# Wafer sag between the pins of a square array

**Conventions.** A wafer of thickness $h$ rests on rigid point pins at the positions $(is, js)$, with $i, j$ integers and $s$ the pitch. The pin tips lie in one plane and the array is unbounded. The net uniform pressure $p$, which includes the weight per area, presses the wafer towards the pins. The deflection $w(x,y)$ is counted positive in the direction of the pressure. The wafer is a thin plate in the Kirchhoff theory: shear deformation is left out, deflections are small against $h$, and there is no in-plane tension. Its bending stiffness $D$ is the same in all in-plane directions. A prime on a double sum means that the term $m=n=0$ is omitted.

The sag at a point is its deflection minus that of the pins. The chain below proves that the sag at a cell center is

$$\delta_c=\frac{G\,p\,s^4}{16\pi^2D},\qquad G=\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^2},$$

where $G$ is Catalan's constant.

## Problem 1: The deflection as a Fourier series

Find the periodic deflection of the plate and write the sag at a general point as a lattice sum.

**Solution.** Each cell of area $s^2$ contains one pin. In the periodic state all pins carry the same force, and vertical balance of a cell fixes it at $ps^2$. This force pushes the wafer against the pressure, so each pin is in compression and needs no adhesion to the wafer. The plate equation is

$$D\nabla^4w=p-ps^2\sum_{i,j}\delta(x-is)\,\delta(y-js).$$

Expand the deflection in the modes of the lattice:

$$w=\sum_{m,n}w_{mn}\,e^{2\pi i(mx+ny)/s}.$$

The Fourier coefficient of the load is its cell average after multiplication by $e^{-2\pi i(mx+ny)/s}$. The uniform pressure contributes $p$ to the coefficient $m=n=0$ and nothing to the others. The pin contributes $-p$ to every coefficient. The coefficient $m=n=0$ therefore vanishes, which is the force balance again, and all others equal $-p$.

On a single mode, $\nabla^4$ acts as multiplication by $(2\pi/s)^4(m^2+n^2)^2$. Hence, for $(m,n)\neq(0,0)$,

$$w_{mn}=-\frac{p\,s^4}{16\pi^4D}\,\frac{1}{(m^2+n^2)^2}.$$

The coefficient $w_{00}$ is a rigid shift, and it cancels in the sag. Terms with $(m,n)$ and $(-m,-n)$ combine into cosines, so

$$\delta(x,y)=w(x,y)-w(0,0)=\frac{p\,s^4}{16\pi^4D}\sum_{m,n}{}'\;\frac{1-\cos[2\pi(mx+ny)/s]}{(m^2+n^2)^2}.$$

The sum converges absolutely. No term is negative, so no point of the wafer lies on the pin side of the pins' level by less than zero: $\delta\ge0$ everywhere.

## Problem 2: The cell center

Reduce the sag at $(s/2,s/2)$ to the single lattice sum

$$S=\sum_{m,n}{}'\frac{1}{(m^2+n^2)^2}.$$

**Solution.** At the cell center the cosine equals $(-1)^{m+n}$. The numerator is 0 for even $m+n$ and 2 for odd $m+n$. The sum needed is therefore

$$K=\sum_{m,n}{}'\frac{1-(-1)^{m+n}}{(m^2+n^2)^2}=2\,S_{\text{odd}},$$

where $S_{\text{odd}}$ is the part of $S$ with odd $m+n$.

The pairs with even $m+n$ are obtained once each from

$$m=u+v,\qquad n=u-v,$$

with $u,v$ running over all integers. For them $m^2+n^2=2(u^2+v^2)$, so their part of the sum is

$$S_{\text{even}}=\frac{1}{2^2}\,S=\frac S4.$$

It follows that $S_{\text{odd}}=3S/4$ and

$$K=\frac{3}{2}\,S,\qquad \delta_c=\frac{p\,s^4}{16\pi^4D}\cdot\frac{3S}{2}.$$

## Problem 3: Catalan's constant enters

Evaluate $S$ and obtain the closed formula for the sag.

**Solution.** Let $r_2(N)$ be the number of integer pairs with $m^2+n^2=N$, counting signs and order. Jacobi's two-square theorem states, for $N\ge1$,

$$r_2(N)=4\sum_{d|N}\chi(d),$$

where $\chi(d)=0$ for even $d$, $\chi(d)=1$ for $d=1,5,9,\dots$ and $\chi(d)=-1$ for $d=3,7,11,\dots$ Collect the terms of $S$ by $N$ and write $N=dk$:

$$S=\sum_{N=1}^{\infty}\frac{r_2(N)}{N^2}
=4\sum_{d=1}^{\infty}\frac{\chi(d)}{d^2}\sum_{k=1}^{\infty}\frac1{k^2}.$$

Absolute convergence permits this rearrangement. The sum over $d$ is $G$, and the sum over $k$ is $\zeta(2)=\pi^2/6$. Thus

$$S=4\,G\,\frac{\pi^2}{6}=\frac{2\pi^2G}{3},\qquad K=\frac32S=\pi^2G.$$

Insertion into the result of Problem 2 gives

$$\boxed{\;\delta_c=\frac{p\,s^4}{16\pi^4D}\,\pi^2G=\frac{G\,p\,s^4}{16\pi^2D}\;}$$

For the numerical value, integrate the series of $\arctan t/t$ term by term from 0 to 1:

$$G=\int_0^1\frac{\arctan t}{t}\,dt.$$

This gives $G=$ 0.91597, and the factor in front of $ps^4/D$ is $G/(16\pi^2)=$ 0.005800.

## Problem 4: A check that avoids the two-square theorem

Sum $K$ row by row and compare it with $\pi^2G$.

**Solution.** For $a>0$ the partial-fraction expansions of the hyperbolic functions read

$$\sum_{n=-\infty}^{\infty}\frac{1}{n^2+a^2}=\frac{\pi\coth\pi a}{a},\qquad
\sum_{n=-\infty}^{\infty}\frac{(-1)^n}{n^2+a^2}=\frac{\pi}{a\sinh\pi a}.$$

Apply $-\frac{1}{2a}\frac{d}{da}$ to both sides and set $a=m$:

$$A_m=\sum_n\frac{1}{(n^2+m^2)^2}=\frac{\pi\coth\pi m}{2m^3}+\frac{\pi^2}{2m^2\sinh^2\pi m},$$

$$B_m=\sum_n\frac{(-1)^n}{(n^2+m^2)^2}=\frac{\pi}{2m^3\sinh\pi m}+\frac{\pi^2\cosh\pi m}{2m^2\sinh^2\pi m}.$$

The row $m=0$ contributes

$$2\sum_{n=1}^{\infty}\frac{1-(-1)^n}{n^4}=4\sum_{n\ \text{odd}}\frac1{n^4}=\frac{\pi^4}{24},$$

with $n$ positive in the sums. Rows $m$ and $-m$ are equal, so

$$K=\frac{\pi^4}{24}+2\sum_{m=1}^{\infty}\left[A_m-(-1)^mB_m\right].$$

The part $\pi/(2m^3)$ of $A_m$ is summed separately and gives $\pi\zeta(3)$:

$$K=\frac{\pi^4}{24}+\pi\zeta(3)+2\sum_{m=1}^{\infty}\left[A_m-\frac{\pi}{2m^3}-(-1)^mB_m\right].$$

The bracket decays exponentially with $m$. Cutting the last sum after a few rows gives

| Last row kept | $K$ |
|---|---|
| 1 | 9.050672 |
| 2 | 9.040027 |
| 3 | 9.040223 |
| 8 | 9.040218 |

The closed form is $\pi^2G=$ 9.040218. The sum with eight rows agrees with it to a relative difference below $10^{-9}$.

## Problem 5: Midway between neighboring pins

Find the sag $\delta_e$ at $(s/2,0)$ and its ratio to $\delta_c$.

**Solution.** Here the cosine in Problem 1 equals $(-1)^m$, so the sum needed is twice the part of $S$ with odd $m$. Divide $S$ by parity:

- Both indices even: $m=2u$, $n=2v$ gives $S/16$.
- Both indices odd: the pairs with even $m+n$ give $S/4$ in total, which leaves $S/4-S/16=3S/16$.
- One index odd: the total is $3S/4$. Exchange of $m$ and $n$ shows that $m$ is the odd index in half of it, $3S/8$.

The part with odd $m$ is

$$\frac{3S}{16}+\frac{3S}{8}=\frac{9S}{16}.$$

Twice this is $9S/8$, while the cell center has $3S/2$. Therefore

$$\delta_e=\frac34\,\delta_c=\frac{3\,G\,p\,s^4}{64\pi^2D}.$$

The line between two neighboring pins thus sags at its midpoint by three quarters of the center value.

## Problem 6: Bending stiffness of a (111) silicon wafer

The formula requires one stiffness $D$ for all in-plane directions. Show that a (111) wafer of a cubic crystal meets this condition, and express $D$ by the elastic constants $C_{11}$, $C_{12}$ and $C_{44}$.

**Solution.** The compliances in the cube axes are

$$s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
s_{44}=\frac1{C_{44}}.$$

*Young's modulus.* Let $\mathbf l$ be a unit vector in the (111) plane. A unit tension along $\mathbf l$ has the stress components $l_il_j$ and produces along $\mathbf l$ the strain

$$\frac1E=s_{11}\sum_il_i^4+(2s_{12}+s_{44})\sum_{i<j}l_i^2l_j^2.$$

From $l_1+l_2+l_3=0$ and $\sum_i l_i^2=1$ follows $\sum_{i<j}l_il_j=-1/2$. Squaring this gives

$$\sum_{i<j}l_i^2l_j^2=\frac14-2\,l_1l_2l_3(l_1+l_2+l_3)=\frac14,\qquad \sum_il_i^4=1-2\cdot\frac14=\frac12.$$

Hence $E$ does not depend on the direction in the plane:

$$\frac1E=\frac{s_{11}}2+\frac{2s_{12}+s_{44}}4.$$

*Isotropy.* Let $S_{ab}$ be the plane-stress compliances in two perpendicular in-plane axes, with index 6 for shear. Tension at the angle $\varphi$ to the first axis gives, with $c=\cos\varphi$ and $q=\sin\varphi$,

$$\frac1E=S_{11}c^4+S_{22}q^4+(2S_{12}+S_{66})c^2q^2+2S_{16}c^3q+2S_{26}cq^3.$$

This must equal $(c^2+q^2)^2/E$ for every $\varphi$. Comparison gives $S_{11}=S_{22}=1/E$, $S_{16}=S_{26}=0$ and $S_{66}=2/E-2S_{12}$. With $S_{12}=-\nu/E$ these are the relations of an isotropic sheet.

*Poisson's ratio.* Let $\mathbf t$ be the in-plane unit vector perpendicular to $\mathbf l$. The plane normal has squared components $1/3$, so $l_i^2+t_i^2=2/3$ for each $i$. Squaring and summing over $i$ gives

$$\frac43=\frac12+\frac12+2\sum_il_i^2t_i^2,\qquad \sum_il_i^2t_i^2=\frac16.$$

It follows that $\sum_{i\ne j}l_i^2t_j^2=1-1/6=5/6$. From $\mathbf l\cdot\mathbf t=0$ follows $\sum_{i<j}l_il_jt_it_j=-1/12$. The strain along $\mathbf t$ is therefore

$$-\frac{\nu}{E}=\frac{s_{11}}6+\frac{5s_{12}}6-\frac{s_{44}}{12}.$$

*Stiffness.* In bending, the in-plane strain is proportional to the distance $z$ from the midplane. With plane stress in each layer, integration of $z^2E/(1-\nu^2)$ from $-h/2$ to $h/2$ gives

$$D=\frac{E\,h^3}{12(1-\nu^2)}.$$

*Values.* The compiled values for silicon (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give $E=$ 169 GPa and $\nu=$ 0.262 in the (111) plane.

## Problem 7: The wafer on its pins

A (111) silicon wafer of thickness 200 µm lies on a square array of pins at a pitch of 2.5 mm under a net pressure of 30 kPa. Find

1. the force on each pin,
2. the sag at the cell center and midway between neighboring pins,
3. the largest pitch that keeps the center sag at or below 20 nm under the same pressure.

**Solution.**

**1.** The force on each pin is $ps^2=$ 0.188 N.

**2.** With $E$ and $\nu$ from Problem 6, the bending stiffness is

$$D=\frac{E\,h^3}{12(1-\nu^2)},$$

which gives $D=$ 0.121 N m. The center sag is

$$\delta_c=\frac{G\,p\,s^4}{16\pi^2D},$$

which gives **$\delta_c=$ 56.2 nm**. Midway between neighboring pins the sag is $\delta_e=\frac34\delta_c=$ 42.2 nm.

The center sag is less than one thousandth of the wafer thickness, in keeping with the premise of small deflections.

How does the sag build up from one pin to the next? The plot shows the lattice sum of Problem 1 along the side of a cell ($y=0$) and along its diagonal ($y=x$), for the wafer of thickness 200 µm at a pitch of 2.5 mm and a pressure of 30 kPa. Both curves are zero at the pins and highest halfway between them, where the diagonal reaches $\delta_c$ and the side reaches $\delta_e=\frac34\delta_c$.

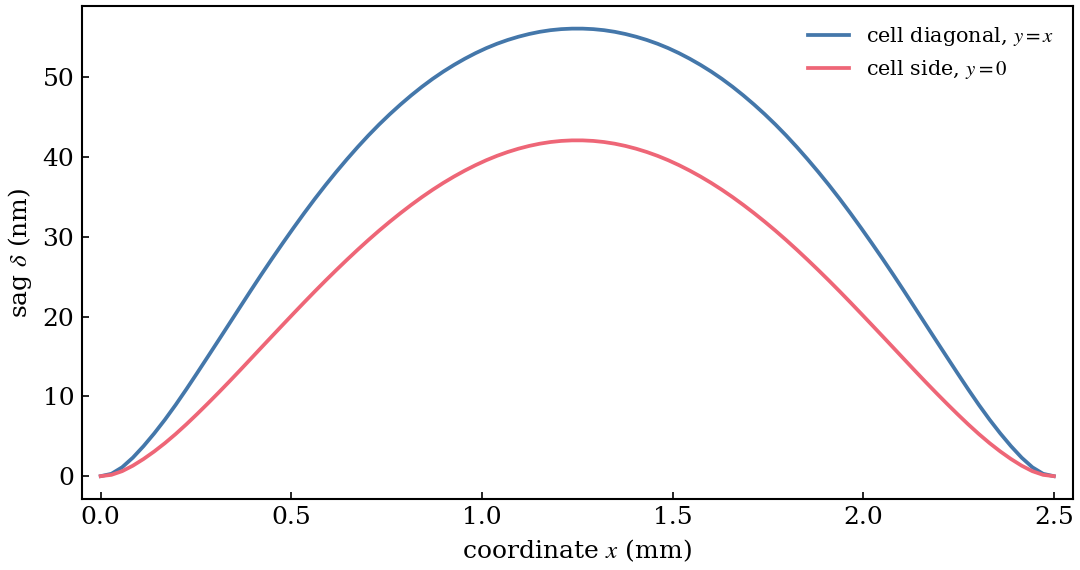

**3.** Solving the formula for the pitch at the permitted sag $\delta_{\max}$ gives

$$s_{\max}=\left(\frac{16\pi^2D\,\delta_{\max}}{G\,p}\right)^{1/4}.$$

For $\delta_{\max}=$ 20 nm the largest pitch is $s_{\max}=$ 1.93 mm. The fourth root makes the pitch a weak function of the tolerance: halving the permitted sag multiplies the pitch by $2^{-1/4}=$ 0.841.